A quartic force field is a list of derivatives of the potential at equilibrium, up to fourth order. To get a potential from it, choose variables, rewrite the expansion in them, and discard everything beyond degree four. The choice of variables is a setting of the method, and it decides what the discarded terms are replaced by.

The figure applies three settings to one set of force constants, chosen to be roughly typical of water. Both hydrogens move along straight lines that open the angle $\theta$. The variables are normal coordinates, which are linear in the atomic displacements; bond lengths $r_i$ and $\theta$; or $1-e^{-a(r_i-r_e)}$ and $\cos\theta$, where $r_e$ is the equilibrium bond length and $a$ is fixed by the stretching constants.

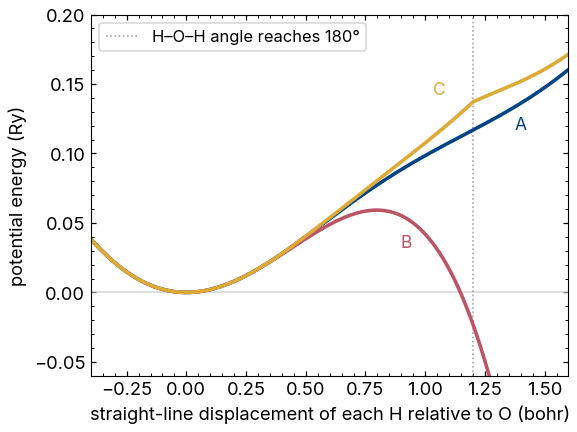

Since all three share their derivatives through fourth order, any two differ first at fifth order. Halving a small displacement should therefore divide their separation by about $2^5=32$. At 0.8 bohr, A and B are almost 0.02 Ry apart; at 0.4 bohr the rule predicts about 0.0006 Ry, less than the thickness of the lines.

Farther out, each curve shows its variables. Along this path $\theta$ rises to 180° and then decreases again. A polynomial in $\theta$ that still has a slope at 180° must turn this reversal into a corner, so the corner identifies the second setting. The cosine is stationary at 180° and passes through smoothly.

The remaining curve belongs to the normal coordinates. In straight-line displacements a bond length is an infinite series, and cutting the energy at degree four spoils the compensation among its terms. Follow this curve to its second zero and compare the position with the dotted line: the polynomial gives an almost straight molecule the energy of equilibrium, then keeps falling. A variational calculation with a large enough basis finds this hole, and its lowest root drops without limit.

At the dotted line A and C still differ by about 0.02 Ry. The force constants alone cannot say which is closer to real water.